\section{Dipolar linewidth of dangling bonds confined to an interface}

Let $E'$ centres lie in a thin sheet at an oxide interface, each carrying one unpaired electron spin. Their magnetic dipole interaction broadens the spin-resonance line by an amount that depends on their areal density $n$. For a dilute random sheet the free-induction decay is $\exp(-C\,n\,t^{2/3})$ and the linewidth grows as $n^{3/2}$. The derivation below gives the constant $C$, the width of the line, and the corresponding linear law for a bulk oxide.

\subsection{Premises and conventions}

\begin{enumerate}
\item Each centre is a point spin $1/2$ with an isotropic $g$ factor. Spin operators $S$ are dimensionless, and frequencies $\omega$ are angular.
\item The centres lie in one plane, at independent, uniformly distributed positions with mean areal density $n$. A finite sheet thickness and a smallest distance between centres are treated after the main result.
\item A strong static field $\mathbf B$ points along $z$. Of the dipole interaction, the terms that commute with every single $S_{jz}$ are kept. The partners of an observed spin are then static.
\item The partners are unpolarised: $m_j=+1/2$ and $m_j=-1/2$ are equally probable and independent.
\item Every other source of broadening is independent of the partner configuration. It multiplies the signal by a separate factor, which is left out here.
\end{enumerate}

\subsection{Frequency shift from one partner}

Two moments $-g\mu_B\mathbf S_1$ and $-g\mu_B\mathbf S_2$, separated by $\mathbf r=r\hat{\mathbf r}$, interact through
\begin{equation}
H=\frac{\mu_0 g^2\mu_B^2}{4\pi r^3}
\left[\mathbf S_1\cdot\mathbf S_2-3(\mathbf S_1\cdot\hat{\mathbf r})(\mathbf S_2\cdot\hat{\mathbf r})\right].
\end{equation}
Let $\theta$ be the angle between $\hat{\mathbf r}$ and $\mathbf B$. The part that commutes with both $S_{1z}$ and $S_{2z}$ comes from the product of the $z$ components:
\begin{equation}
H_{zz}=\hbar D\,\frac{1-3\cos^2\theta}{r^3}\,S_{1z}S_{2z},
\qquad
D=\frac{\mu_0g^2\mu_B^2}{4\pi\hbar}.
\label{eq:dip-D}
\end{equation}
A partner in state $m=\pm1/2$ therefore shifts the precession frequency of the observed spin by $mD(1-3\cos^2\theta)/r^3$. The average of the phase factor over the two equally probable values of $m$ is
\begin{equation}
\frac12\left(e^{i\phi}+e^{-i\phi}\right)=\cos\phi,
\qquad
\phi=\frac{Dt}{2}\,\frac{1-3\cos^2\theta}{r^3}.
\end{equation}
The kept interactions commute with one another, so the phases from different partners add. For one fixed configuration the normalised signal is the product $\prod_j\cos\phi_j$.

\subsection{Average over random positions}

Place $N=nA$ partners in a large disk of area $A$ centred on the observed spin. Since their positions are independent, the average of the product is the product of the averages:
\begin{equation}
S_A(t)=\left[1-\frac1A\int_A(1-\cos\phi)\,d^2r\right]^N
=\left[1-\frac{n\,\mathcal I_A}{N}\right]^N,
\qquad
\mathcal I_A=\int_A(1-\cos\phi)\,d^2r .
\end{equation}
At large $r$ the integrand falls as $\phi^2/2\propto r^{-6}$, and at small $r$ it is bounded by 2. Hence $\mathcal I_A$ tends to a finite limit $\mathcal I$ as $A\to\infty$. With $n$ held fixed,
\begin{equation}
S(t)=\exp\left[-n\int(1-\cos\phi)\,d^2r\right].
\label{eq:dip-poisson}
\end{equation}

\subsection{The integral over the plane}

Let $\beta$ be the angle between $\mathbf B$ and the normal of the plane. Measure the azimuth $\varphi$ of $\mathbf r$ from the projection of $\mathbf B$ on the plane. Then $\cos\theta=\sin\beta\cos\varphi$. At fixed $\varphi$ define
\begin{equation}
a=\frac{Dt}{2}\left|1-3\sin^2\beta\cos^2\varphi\right| ,
\qquad t>0 .
\end{equation}
The absolute value is permitted because the cosine is even. Where $a>0$, substitute $u=a/r^3$, so that $r^2=(a/u)^{2/3}$ and
\begin{equation}
r\,dr=\frac12\,d(r^2)=-\frac13\,a^{2/3}u^{-5/3}\,du .
\end{equation}
As $r$ runs from 0 to $\infty$, $u$ runs from $\infty$ to 0. Reversing the limits removes the minus sign:
\begin{equation}
\int_0^\infty\left[1-\cos\frac{a}{r^3}\right]r\,dr
=\frac{a^{2/3}}{3}\int_0^\infty\frac{1-\cos u}{u^{5/3}}\,du .
\end{equation}
Integrate by parts. The boundary term is proportional to $(1-\cos u)u^{-2/3}$. It vanishes as $u^{4/3}$ at the lower end and as $u^{-2/3}$ at the upper end. The rest follows from the Mellin integral $\int_0^\infty u^{s-1}\sin u\,du=\Gamma(s)\sin(\pi s/2)$, valid for $0<s<1$, with $s=1/3$:
\begin{equation}
\int_0^\infty\frac{1-\cos u}{u^{5/3}}\,du
=\frac32\int_0^\infty u^{-2/3}\sin u\,du
=\frac32\,\Gamma\!\left(\tfrac13\right)\sin\frac{\pi}{6}
=\frac34\,\Gamma\!\left(\tfrac13\right).
\end{equation}
The radial integral is therefore $\Gamma(1/3)\,a^{2/3}/4$. This also holds at the isolated azimuths where $a=0$, since both sides vanish there.

The angular integral is collected in the mean
\begin{equation}
J(\beta)=\frac1{2\pi}\int_0^{2\pi}
\left|1-3\sin^2\beta\cos^2\varphi\right|^{2/3}d\varphi,
\qquad J(0)=1 .
\end{equation}
Multiplying $2\pi J$ by $\Gamma(1/3)/4$ and by $(Dt/2)^{2/3}$ gives the decay law
\begin{equation}
S(t)=\exp\left(-C\,n\,t^{2/3}\right),
\qquad
C=K\left(\frac D2\right)^{2/3},
\qquad
K=\frac{\pi}{2}\,\Gamma\!\left(\tfrac13\right)J(\beta).
\label{eq:dip-decay}
\end{equation}
The exponent has a geometric reading. With the length $R(t)=(Dt/2)^{1/3}$ it equals $K\,n\,R(t)^2$, which is proportional to the mean number of partners within a circle of radius $R(t)$.

\subsection{From the decay to the linewidth}

Define $\tau$ as the time at which the exponent reaches one, $C\,n\,\tau^{2/3}=1$. Then
\begin{equation}
S(t)=e^{-(t/\tau)^{2/3}},
\qquad
\frac1\tau=(Cn)^{3/2}=\frac D2\,(Kn)^{3/2}.
\label{eq:dip-tau}
\end{equation}
Measure $\omega$ from the line centre. The line normalised to unit area is the cosine transform
\begin{equation}
\mathcal L(\omega)=\frac1\pi\int_0^\infty S(t)\cos(\omega t)\,dt
=\tau\,L(\omega\tau),
\qquad
L(x)=\frac1\pi\int_0^\infty e^{-s^{2/3}}\cos(xs)\,ds .
\end{equation}
The function $L$ contains no parameter. Density, coupling and field direction enter through $\tau$ alone, so every width defined at a fixed fraction of the peak height is proportional to $1/\tau$.

The width at half height is well defined if $L$ falls steadily from its centre, and this can be proved. The function $q^{1/3}$ is positive for $q>0$ and has a completely monotone derivative, so $\exp(-q^{1/3})$ is completely monotone. By Bernstein's theorem it is a mixture of exponentials $e^{-\lambda q}$ with positive weights. It tends to zero for $q\to\infty$, so $\lambda=0$ carries no weight. Setting $q=s^2$ turns the decay into a mixture of Gaussians $e^{-\lambda s^2}$. The transform of each is proportional to $e^{-x^2/(4\lambda)}$, which decreases strictly with $|x|$, and so does $L$. Since $L(x)\to0$ at large $|x|$ by the Riemann--Lebesgue lemma, one positive number $x_h$ satisfies
\begin{equation}
L(x_h)=\frac12L(0),
\qquad
L(0)=\frac1\pi\,\Gamma\!\left(\tfrac52\right)=\frac{3}{4\sqrt\pi}.
\end{equation}
The value of $L(0)$ follows from the substitution $s=p^{3/2}$. Numerical solution gives $x_h=$ 0.5061. The full width at half maximum is
\begin{equation}
\boxed{\;
\Delta\omega=\frac{2x_h}{\tau}
=x_h\,D\left[\frac{\pi}{2}\,\Gamma\!\left(\tfrac13\right)J(\beta)\,n\right]^{3/2}
\propto n^{3/2}.
\;}
\label{eq:dip-width}
\end{equation}

A width computed from the second moment would not serve here. A finite second moment would require $1-S(t)$ to vanish as $t^2$ at short times, whereas \eqref{eq:dip-decay} gives $t^{2/3}$. The second moment of this line is therefore infinite, while its half-height width is finite.

\subsection{The linear law for a bulk oxide}

Now distribute the spins at volume density $N_v$ in three dimensions and keep the other premises. Equation \eqref{eq:dip-poisson} holds with $n\,d^2r$ replaced by $N_v\,d^3r$. Let $b=(Dt/2)|1-3\cos^2\theta|$. The substitution $u=b/r^3$ gives
\begin{equation}
\int_0^\infty\left[1-\cos\frac b{r^3}\right]r^2dr
=\frac b3\int_0^\infty\frac{1-\cos u}{u^2}\,du
=\frac{\pi b}{6},
\end{equation}
because integration by parts turns the last integral into $\int_0^\infty(\sin u)/u\,du=\pi/2$. The integral over directions is
\begin{equation}
2\pi\int_{-1}^{1}|1-3c^2|\,dc=2\pi\,\frac{8}{3\sqrt3}=\frac{16\pi}{3\sqrt3}.
\end{equation}
Together these yield
\begin{equation}
S_{\rm bulk}(t)=\exp\left(-\frac{4\pi^2}{9\sqrt3}\,D N_v t\right),
\qquad
\Delta\omega_{\rm bulk}=\frac{8\pi^2}{9\sqrt3}\,D N_v .
\end{equation}
The decay is exponential, the line is Lorentzian, and its width is linear in density. The difference from the sheet lies in the volume element: the number of partners within $R(t)$ grows as $R^3\propto t$ in the bulk and as $R^2\propto t^{2/3}$ in the plane.

\subsection{Smallest distance and sheet thickness}

Suppose that no partner can lie closer than $d$ to the observed spin, while the partners remain independently placed outside this circle. The exponent in \eqref{eq:dip-poisson} then loses the contribution from $r<d$. Since $0\le1-\cos\phi\le2$, the loss lies between 0 and
\begin{equation}
\epsilon=2\pi n d^2 .
\end{equation}
The signal is thus multiplied by a factor between 1 and $e^\epsilon$ at every time. Inserting this in the cosine transform and using $|\cos(\omega t)|\le1$ shows that the line changes at any frequency by at most $(e^\epsilon-1)$ times its peak height $\mathcal L(0)$. This bound vanishes as $nd^2\to0$, which is the meaning of ``dilute'' for this premise.

Next let the sheet have thickness $w$, with depths distributed independently and uniformly. Scale in-plane distances by $R(t)$ and depths by $w$. For an observed spin at depth $\zeta_0w$ the exponent becomes
\begin{equation}
nR^2\int_0^1d\zeta\int d^2q
\left[1-\cos\frac{1-3\cos^2\theta}{|\mathbf s|^3}\right],
\qquad
\mathbf s=\mathbf q+\frac wR(\zeta-\zeta_0)\,\hat{\boldsymbol\nu},
\end{equation}
where $\mathbf q$ lies in the plane, $\hat{\boldsymbol\nu}$ is its unit normal, and $\theta$ is the angle between $\mathbf s$ and $\mathbf B$. Because $|\mathbf s|\ge q$ and $|1-3\cos^2\theta|\le2$, the bracket is bounded by the smaller of $2$ and $2/q^6$, which is integrable over the plane. By dominated convergence the double integral tends to $K$ as $w/R\to0$.

At a fixed value of $t/\tau$, the length $R$ is proportional to $n^{-1/2}$, so $w/R\to0$ as $n\to0$ at fixed $w$. The decay of a sheet of finite thickness, plotted against $t/\tau$, therefore converges to $\exp[-(t/\tau)^{2/3}]$ in the dilute limit. By L\'evy's continuity theorem the distribution of the scaled shifts $\omega\tau$ converges as well. The planar law is the dilute limit of the thin sheet.

\subsection{Numerical illustration: a model sheet of $E'$ centres}

Consider a model sheet at an oxide interface with areal density $n=$ 10¹² cm$^{-2}$. The assumed parameters are $g=$ 2.0, a thickness $w=$ 0.3 nm and a smallest distance $d=$ 0.5 nm. The results belong to this model.

\emph{Coupling.} Equation \eqref{eq:dip-D} gives $D=$ 3.26 × 10⁸ nm$^3$\,s$^{-1}$.

\emph{Field along the normal.} Here $J=1$ and $K=$ 4.21. Equation \eqref{eq:dip-tau} gives $\tau=$ 710 ns, and \eqref{eq:dip-width} gives $\Delta\omega/2\pi=$ 2.27 × 10⁵ Hz.

\emph{Field in the plane.} For $\beta=\pi/2$ the angular mean is $J=$ 0.958, and the width becomes $\Delta\omega/2\pi=$ 2.13 × 10⁵ Hz.

\emph{Check of the premises.} For the field along the normal, the length at $t=\tau$ is $R(\tau)=(Kn)^{-1/2}=$ 4.87 nm, so $w/R(\tau)=$ 0.0615. The widths above use the planar limit $w/R\to0$. The smallest distance gives $\epsilon=$ 0.0157. In the planar model it changes the line at any frequency by at most a fraction 0.0158 of the peak height.

\emph{Effect of ageing.} If stress raises the density of centres in the planar model fourfold, the dipolar width rises by $4^{3/2}=8$, to 1.81 × 10⁶ Hz for the field along the normal. Conversely, a measured ratio of dipolar widths at fixed field direction gives the density ratio
\begin{equation}
\frac{n_2}{n_1}=\left(\frac{\Delta\omega_2}{\Delta\omega_1}\right)^{2/3}.
\end{equation}
With the linear bulk law, the same eightfold broadening would be read as an eightfold increase in density, twice the increase in the sheet.

The curve for the sheet reaches an eightfold width at a density ratio of 4, the line for the bulk only at 8. Plotted is the factor by which the dipolar width grows against the factor by which the density grows, for the planar limit and for the bulk law, with $g$ and the field direction held fixed.

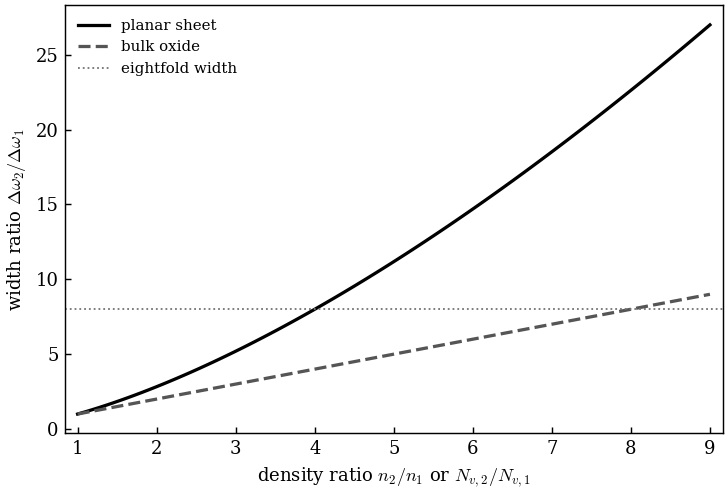

